Dear Clara,

Your small disc on InAlN/GaN has radius r1 = 2 L_T. Suppose its transfer length L_T grows by a factor √2. Does the measured resistance rise or fall? The answer depends on which parameter lengthened L_T: the contact resistivity ρ_c or the sheet resistance under the metal. Below I predict the response to this and to three other changes, first from where the heat is released and then from the full formula.

THE MODEL AND ITS RESISTANCE

The electron gas is a thin ohmic sheet. Its sheet resistance is R_sh in the bare gap and R_sk under both metals. Each metal is an equipotential, and current crosses the interface vertically through ρ_c, a resistance times an area. The disc fills r < r1. The outer contact starts at r2 and extends so far that I take it as infinite. A total current J flows inward, from the outer metal to the disc.

Let v(r) be the sheet potential minus the disc potential. The inward sheet current under the disc is

j(r) = (2πr/R_sk) dv/dr.

Between r and r + dr, the current 2πr v dr/ρ_c leaves the sheet for the metal, so dj/dr = 2πr v/ρ_c. Together these give

(1/r) d/dr (r dv/dr) = v/L_T², with L_T = √(ρ_c/R_sk).

The solution that stays finite at the centre is v = a I₀(r/L_T), where I₀, I₁, K₀ and K₁ are modified Bessel functions. Since I₀′ = I₁, the current at the edge is J = 2πr1 a I₁(r1/L_T)/(R_sk L_T), and v(r1)/J is the disc's contact resistance.

Under the outer metal, the metal potential minus the sheet potential obeys the same equation. The solution that decays outward is K₀(r/L_T), and K₀′ = −K₁. The gap adds the integral of R_sh dr/(2πr). With the shorthand

x = r1/L_T, y = r2/L_T, p = I₀(x)/I₁(x), q = K₀(y)/K₁(y),

the total is

R = (R_sh/2π) ln(r2/r1) + (R_sk/2π) (p/x + q/y).

Written out, the second part is (R_sk L_T/2π) [I₀(r1/L_T)/(r1 I₁(r1/L_T)) + K₀(r2/L_T)/(r2 K₁(r2/L_T))]. I call it R_con.

For numbers I use a model device with assumed values R_sh = 250 Ω and R_sk = 400 Ω per square, ρ_c = 1.6 × 10⁻⁵ Ω cm², and r2 = 3 r1. Then L_T = 2 µm and r1 = 4 µm. The gap contributes 43.7 Ω, the disc contact 45.6 Ω and the outer contact 9.82 Ω. The total is R = 99.2 Ω.

WHERE THE HEAT IS RELEASED

The heat per unit time in the disc interface is the integral of 2πr v²/ρ_c from 0 to r1. It requires

∫₀ˣ s I₀(s)² ds = (x²/2) [I₀(x)² − I₁(x)²],

which you can confirm by differentiating the right side with I₁′ = I₀ − I₁/x. Dividing the heat by J² gives (R_sk/4π)(p² − 1). For the outer interface the corresponding integral is

∫ from y to ∞ of s K₀(s)² ds = (y²/2) [K₁(y)² − K₀(y)²],

and it gives (R_sk/4π)(1 − q²). Both integrals are positive, so p > 1 and q < 1. The two interfaces together account for

C = (R_sk/4π)(p² − q²).

The rest of the contact heat is released in the sheet under the metals:

M = R_con − C.

In the model device C = 38.1 Ω and M = 17.3 Ω. More of the contact heat is released in the interfaces than in the covered sheet.

These two numbers become predictions through Thomson's principle. For fixed positive ohmic resistances, the real current pattern releases the least heat among all patterns that conserve charge and carry the same J. Now multiply ρ_c by a factor t and keep the old pattern as a trial. Its heat divided by J² cannot lie below the new resistance, hence

R(new) ≤ R + (t − 1) C.

If instead R_sk is multiplied by t at fixed ρ_c,

R(new) ≤ R + (t − 1) M.

Each inequality holds on both sides of t = 1 and becomes an equality there. So C and M are also the slopes of R with respect to the relative change of ρ_c and of R_sk.

PREDICTIONS BEFORE THE FULL CALCULATION

Question 1. ρ_c doubles, and everything else stays. What happens to R?

R rises. To see the sign, start from the changed device and halve ρ_c again: the inequality says that R then drops by at least half of the changed device's interface term, which is positive. The size is bounded from the original side: the rise is at most C, or 38.1 Ω. It can stay below C because the current is free to spread further under the metal.

Question 2. R_sk halves, with ρ_c, R_sh and the radii unchanged. What happens to R?

L_T again grows by √2, exactly as in question 1, but R falls. One resistive part has become better, and even the old current pattern now releases less heat. The fall is at least M/2, or 8.67 Ω. The longer L_T describes current spreading into a larger contact area; by itself it does not mean a worse contact.

Question 3. All radii double, with the material parameters unchanged. What happens to R?

The gap term depends on r2/r1 alone, so it stays. The contact term depends on r1/L_T and r2/L_T at fixed R_sk. Doubling the radii therefore has the same effect as dividing ρ_c by 4 on the old mask. With t = 1/4, R falls by at least 3C/4, or 28.6 Ω.

Question 4. r2 doubles, while the disc stays as it is. What happens to R?

Two effects compete. The longer gap adds (R_sh/2π) ln 2 = 27.6 Ω. The outer contact gains perimeter, and its resistance drops, but it cannot drop by more than the 9.82 Ω it had. So R rises, by an amount between 17.8 Ω and 27.6 Ω.

THE FULL CALCULATION

For question 1, L_T becomes √2 times its old value, so x = √2 and y = 3√2. Inserting these in the formula gives R = 136 Ω, a rise of 36.5 Ω or 36.8 %. This lies below the ceiling C.

For question 2, x and y take the same new values, but the prefactor R_sk is half as large. The new contact term is therefore exactly half that of question 1. The result is R = 89.7 Ω, a fall of 9.49 Ω or 9.58 %, which exceeds M/2.

Does a longer L_T raise or lower R? The plot shows R against L_T relative to its original value, once with ρ_c varied at R_sk = 400 Ω per square and once with R_sk varied at ρ_c = 1.6 × 10⁻⁵ Ω cm², while R_sh = 250 Ω per square, r1 = 4 µm and r2 = 12 µm stay fixed. The curves cross at the original device, and as L_T grows R rises along the first and falls along the second.

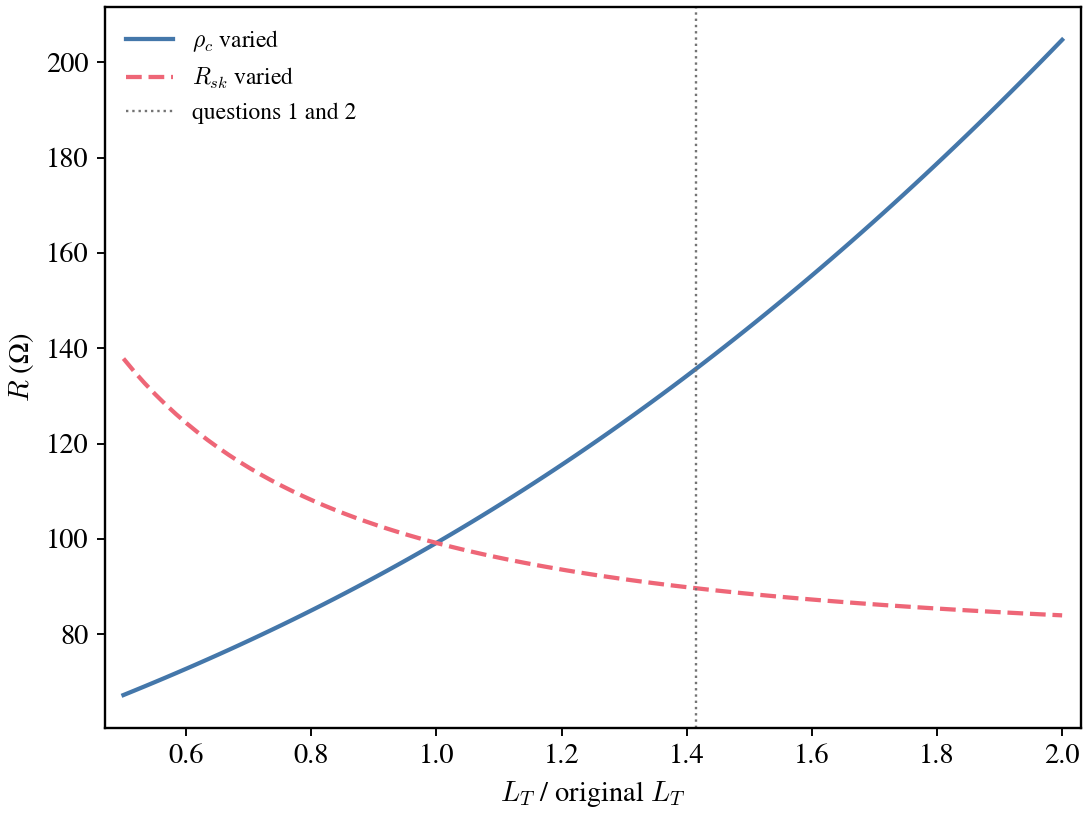

For question 3, x = 4 and y = 12. The formula gives R = 67.2 Ω, a fall of 31.9 Ω or 32.2 %, again more than the guaranteed amount.

For question 4, x = 2 and y = 12. The formula gives R = 122 Ω, a rise of 22.9 Ω or 23.1 %, inside the predicted interval.

Here are the four side by side, in Ω:

1. ρ_c × 2: predicted rise at most 38.1; calculated rise 36.5.
2. R_sk × 1/2: predicted fall at least 8.67; calculated fall 9.49.
3. All radii × 2: predicted fall at least 28.6; calculated fall 31.9.
4. r2 × 2: predicted rise from 17.8 to 27.6; calculated rise 22.9.

CAN A WIDER GAP LOWER THE RESISTANCE?

Question 4 had a definite sign because the added gap resistance exceeded the whole outer contact resistance. With a different sheet under the metal, the sign can reverse. Differentiate R with respect to r2, using K₀′ = −K₁ and K₁′ = −K₀ − K₁/y:

r2 dR/dr2 = (1/2π) [R_sh − R_sk (1 − q²)].

The first term is the cost of more bare sheet. The second is the gain from moving the outer contact to a larger perimeter. Because q² lies between 0 and 1, the bracket is positive whenever R_sk ≤ R_sh. A reversal requires a covered sheet that is more resistive than the bare one, by enough that

R_sk > R_sh/(1 − q²).

To isolate this effect, raise R_sk and ρ_c by the same factor. L_T, x, y and q then keep their values. In the model device the slope changes sign at R_sk = 1750 Ω per square, which is 6.98 times R_sh.

Now take twice that critical value, still at the old L_T, and move r2 outward by one tenth of its length. The reasoning predicts a fall, since the second term in the bracket starts at twice the first. The full formula confirms it: the gap term rises by 3.79 Ω, the outer contact term falls by 7.28 Ω, and R falls by 3.49 Ω.

The disc edge allows no such reversal. With r2 fixed, the same differentiation gives

r1 dR/dr1 = −(1/2π) [R_sh + R_sk (p² − 1)],

and p > 1 makes this negative for all positive sheet resistances. Enlarging the disc lowers R through both terms: the gap becomes shorter, and the disc contact gains area.

So, for your √2: if ρ_c doubled, R goes up; if R_sk halved, R goes down. L_T alone cannot tell you which, but the sign of the change in R can.

Yours,
Martin